## Etch delay from random opening of a carbon layer on cobalt

A cobalt film carries a thin carbon layer when cyclic etching begins. Each cycle has a chlorination step, which modifies exposed cobalt, and a removal step, which takes the modified material away. Carbon blocks both steps beneath it. Openings appear at random in the carbon and widen. The derivation gives the covered fraction, the mean etched depth and the delay in cycles by which the late depth lags behind that of a clean film.

### Premises and conventions

The cycle count $n\ge 0$ is treated as a continuous, dimensionless variable. Rates "per cycle" are derivatives with respect to $n$. The effect of counting whole cycles is bounded in a later section.

1. **Initial state.** At $n=0$ the carbon covers the whole surface, a plane large enough for its edges to be ignored.
2. **Formation.** On carbon that is still present, point openings form independently at a constant rate $I$ per area per cycle.
3. **Spreading.** Each opening starts with radius zero and grows as a circle whose radius increases by $v$ per cycle. Where circles meet, the open region is their union. Carbon does not form again.
4. **Etching.** From the moment a site opens, its cobalt is etched vertically by $g$ per cycle. There is no etching beneath the remaining carbon, and the film is thick enough not to be etched through.

The quantities $I$, $v$ and $g$ are positive and do not depend on $n$ or on position. Angle brackets denote the mean over random realisations of the openings.

### Replacing the openings by a Poisson process

Premise 2 lets openings form on covered area alone, so the formation of new openings depends on the earlier ones. This dependence can be removed without changing the open region.

Let seeds fall on the whole plane, covered or not, as a Poisson process with constant density $I$ per area per cycle. Seed $j$ has position $\mathbf x_j$ and birth cycle $t_j$. If every seed grew a circle, the site $\mathbf p$ would open at

$$
T(\mathbf p)=\min_j\left(t_j+\frac{|\mathbf x_j-\mathbf p|}{v}\right).
$$

Suppose seed $i$ lands on a place already opened by an earlier seed $j$. Then

$$
t_j+\frac{|\mathbf x_j-\mathbf x_i|}{v}\le t_i .
$$

For any site $\mathbf p$, the triangle inequality gives

$$
t_j+\frac{|\mathbf x_j-\mathbf p|}{v}
\le t_j+\frac{|\mathbf x_j-\mathbf x_i|}{v}+\frac{|\mathbf x_i-\mathbf p|}{v}
\le t_i+\frac{|\mathbf x_i-\mathbf p|}{v}.
$$

Seed $i$ therefore reaches no site before seed $j$ does, and deleting it leaves $T(\mathbf p)$ unchanged. If seed $j$ itself landed on an open place, the same argument passes to a still earlier seed. The seeds that can have opened a given place by a given cycle lie in a bounded region of position and cycle count, so their number is finite with probability one and the chain ends at a seed that landed on carbon.

The seeds that remain after all such deletions form on covered area at rate $I$, as premise 2 requires. The full Poisson process thus produces the same open region as the physical openings.

### Covered fraction

A site $\mathbf p$ is still covered at cycle $n$ if and only if $T(\mathbf p)>n$. Equivalently, no seed satisfies

$$
0\le t_j\le n,\qquad |\mathbf x_j-\mathbf p|\le v(n-t_j).
$$

These conditions describe a cone in the space of position and cycle count. At birth cycle $s$ its cross-section is a disc of radius $v(n-s)$. The expected number of seeds in the cone is

$$
\Lambda(n)=I\int_0^n \pi v^2(n-s)^2\,ds
=\pi I v^2\left[-\frac{(n-s)^3}{3}\right]_{s=0}^{s=n}
=\frac{\pi I v^2 n^3}{3}.
$$

The number of seeds in the cone has a Poisson distribution with mean $\Lambda(n)$, so the probability of finding none is $e^{-\Lambda(n)}$. With the abbreviation

$$
k=\frac{\pi I v^2}{3},
$$

the probability that a site is covered is

$$
S(n)=\exp\left(-\frac{\pi I v^2 n^3}{3}\right)=e^{-kn^3}.
$$

This probability is the same at every site. Integrating it over a region and dividing by the region's area shows that $S(n)$ is also the expected covered area fraction.

### Mean depth at any cycle

By premise 4, the depth at a site is zero before it opens and grows by $g$ per cycle afterwards:

$$
h(n)=g\,\max(n-T,0)=g\int_0^n \mathbf 1[T\le m]\,dm .
$$

The indicator $\mathbf 1[T\le m]$ equals one if the site is open at cycle $m$ and zero otherwise. Its mean is $1-S(m)$. Taking the mean inside the integral, which is allowed because the integrand is non-negative, gives

$$
H(n)=\langle h(n)\rangle
=g\int_0^n\left(1-e^{-km^3}\right)dm .
$$

For small $kn^3$, the expansion $1-e^{-km^3}=km^3+O(k^2m^6)$ yields

$$
H(n)=\frac{gkn^4}{4}\left[1+O(kn^3)\right].
$$

The mean depth thus starts with the fourth power of the cycle count. Three powers come from the growing open fraction and one from the accumulation of depth.

### Late line and delay

The integral of $S$ up to $n$ is its integral to infinity less the remaining tail. Hence

$$
H(n)=g\left[n-n_0+r(n)\right],
$$

with

$$
n_0=\int_0^\infty e^{-km^3}\,dm,
\qquad
r(n)=\int_n^\infty e^{-km^3}\,dm .
$$

To evaluate $n_0$, set $u=km^3$. Then $m=(u/k)^{1/3}$ and

$$
dm=\frac{1}{3}k^{-1/3}u^{-2/3}\,du .
$$

The limits remain zero and infinity, so

$$
n_0=\frac{k^{-1/3}}{3}\int_0^\infty u^{-2/3}e^{-u}\,du
=\frac{k^{-1/3}}{3}\,\Gamma\left(\frac13\right)
=\Gamma\left(\frac43\right)k^{-1/3}.
$$

The last step uses $\Gamma(z+1)=z\,\Gamma(z)$ at $z=1/3$. Inserting $k$ gives

$$
n_0=\Gamma\left(\frac43\right)\left(\frac{3}{\pi I v^2}\right)^{1/3}.
$$

The tail is bounded by noting that $m^2/n^2\ge 1$ throughout its range of integration:

$$
0<r(n)\le\frac{1}{n^2}\int_n^\infty m^2e^{-km^3}\,dm
=\frac{e^{-kn^3}}{3kn^2}.
$$

The bound tends to zero as $n$ grows. Therefore

$$
H(n)-g(n-n_0)\longrightarrow 0
\qquad (kn^3\to\infty).
$$

The late mean depth follows a line of slope $g$ that meets the axis of zero depth at $n=n_0$. Because $r(n)>0$, the mean depth approaches this line from above.

### Consequences for the delay

The opening cycle $T$ is non-negative and has survival probability $S$. Its mean is therefore $\int_0^\infty S(m)\,dm=n_0$, so the delay equals the mean opening cycle of a site.

The delay scales as $I^{-1/3}v^{-2/3}$. Halving it takes an eightfold opening rate at fixed $v$, or a spreading speed larger by the factor $2^{3/2}$ at fixed $I$.

Solving the delay formula for the kinetic parameters gives

$$
I v^2=\frac{3}{\pi}\left[\frac{\Gamma(4/3)}{n_0}\right]^3 .
$$

The function $H(n)$ depends on $I$ and $v$ through $k$ alone. A curve of mean depth therefore fixes the product $Iv^2$ but cannot separate its factors.

A count of the openings supplies the missing information. New openings form on covered area, so their expected number per total area between $n$ and $n+dn$ is $I S(n)\,dn$. The final number per area is

$$
\rho=I\int_0^\infty S(n)\,dn=I n_0 .
$$

Together, $\rho$ and $n_0$ determine $I=\rho/n_0$, and the preceding relation then determines $v$.

### Depth variation left by the carbon

Sites that open early are etched deeper than sites that open late. The second moment of the opening cycle follows from $T^2=2\int_0^\infty m\,\mathbf 1[T>m]\,dm$:

$$
\langle T^2\rangle=2\int_0^\infty m\,e^{-km^3}\,dm .
$$

The substitution $u=km^3$ now gives $m\,dm=\frac13 k^{-2/3}u^{-1/3}\,du$, and hence

$$
\langle T^2\rangle=\frac23\,k^{-2/3}\,\Gamma\left(\frac23\right)
=\Gamma\left(\frac53\right)k^{-2/3}.
$$

The standard deviation of the opening cycle is therefore

$$
\sigma_T=k^{-1/3}\sqrt{\Gamma\left(\frac53\right)-\Gamma\left(\frac43\right)^2}.
$$

To relate this to depth, write

$$
\frac{h(n)}{g}=n-T+\max(T-n,0).
$$

The last term has the mean square $2\int_n^\infty(m-n)S(m)\,dm$, which tends to zero. The standard deviation of the local depth consequently tends to $g\sigma_T$. Once the carbon is gone, all sites etch at the same rate, and the depth variation remains instead of growing.

The ratio $\sigma_T/n_0$ contains none of the kinetic parameters. Its value is 0.363.

### Average over a finite area

The mean depth over one finite sample differs from $H(n)$ by a random amount. The depth $h(n)$ at a site depends on the seeds in its cone. Two cones are disjoint if their sites are more than $2vn$ apart, and the two depths are then independent.

The map from $T$ to $h(n)$ changes no difference between two opening cycles by more than the factor $g$. The variance of a quantity is half the mean square difference of two independent copies, so $\operatorname{Var}h(n)\le g^2\sigma_T^2$. By the Cauchy–Schwarz inequality, the covariance of the depths at two sites has the same upper bound.

Let $\bar h$ be the average over a region of area $A$. Its variance is the covariance integrated over both sites and divided by $A^2$. For each first site, the second contributes from an area of at most $\pi(2vn)^2$. Thus

$$
\operatorname{Var}\bar h\le
\frac{4\pi v^2n^2}{A}\,g^2\sigma_T^2 .
$$

At fixed $n$, the average over an increasing area converges in mean square to $H(n)$.

### Counting whole cycles

Let the openings form and spread as before, but let each whole cycle remove either $g$ or nothing at a site. If the site must be open at the start of the cycle, the mean depth after $N$ cycles is

$$
D_N^-=g\sum_{j=0}^{N-1}\left[1-S(j)\right].
$$

If it need be open at the end of the cycle, the mean depth is

$$
D_N^+=g\sum_{j=1}^{N}\left[1-S(j)\right].
$$

The function $1-S$ increases with $n$. Its integral over each cycle therefore lies between its values at the start and at the end, and summation gives

$$
D_N^-\le H(N)\le D_N^+,\qquad
D_N^+-D_N^-=g\left[1-S(N)\right]<g .
$$

Either way of counting changes the mean depth by less than the etch per cycle.

### Numerical illustration

Consider a model cobalt film of thickness 40 nm beneath a carbon layer. The assumed kinetic parameters are an opening rate $I$ of 20 µm$^{-2}$ per cycle, a spreading speed $v$ of 2 nm per cycle and an etch $g$ of 0.5 nm per cycle. The film receives 60 cycles. The results belong to this model.

The mean depth $H(n)$ bends upward from zero and merges from above with its late line $g(n-n_0)$. Both are plotted against the cycle count, with $I$, $v$ and $g$ fixed at the values just given, beside the depth $gn$ of a carbon-free film. The late line runs parallel to the carbon-free one and crosses zero depth at $n_0$, 20.4 cycles later.

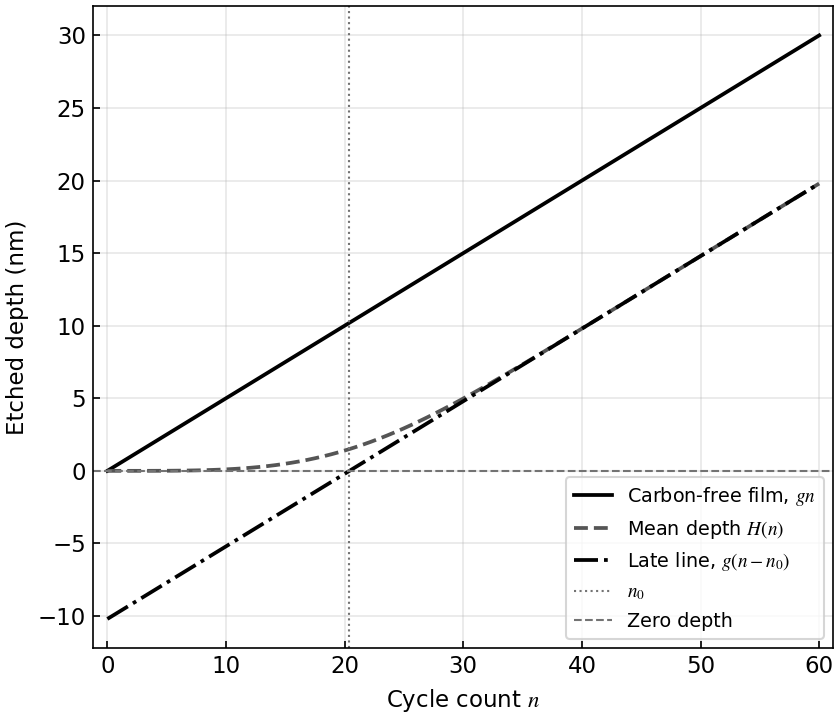

The coefficient of the covered fraction is

$$
k=\frac{\pi I v^2}{3},
$$

which equals 8.38 × 10⁻⁵. The delay is

$$
n_0=\Gamma\left(\frac43\right)k^{-1/3},
$$

or 20.4 cycles. At the end of the process the covered fraction is 1.38 × 10⁻⁸. The bound on $g\,r(N)$, the distance between the mean depth and its late line, is 7.65 × 10⁻⁹ nm.

| Quantity | Formula | Value |
|---|---|---|
| Depth of a carbon-free film | $gN$ | 30 nm |
| Depth lost to the delay | $gn_0$ | 10.2 nm |
| Mean depth from the late line | $g(N-n_0)$ | 19.8 nm |
| Mean depth, site open at cycle start | $D_N^-$ | 19.5 nm |
| Mean depth, site open at cycle end | $D_N^+$ | 20.0 nm |
| Late standard deviation of local depth | $g\sigma_T$ | 3.71 nm |
| Final number of openings per area | $In_0$ | 408 µm$^{-2}$ |

For an average over a square of side 10 µm, the standard deviation of the mean depth is at most 0.158 nm. The carbon-free depth is smaller than the film thickness, so no site is etched through and premise 4 holds for all 60 cycles. The model film ends with a mean etched depth of 19.8 nm.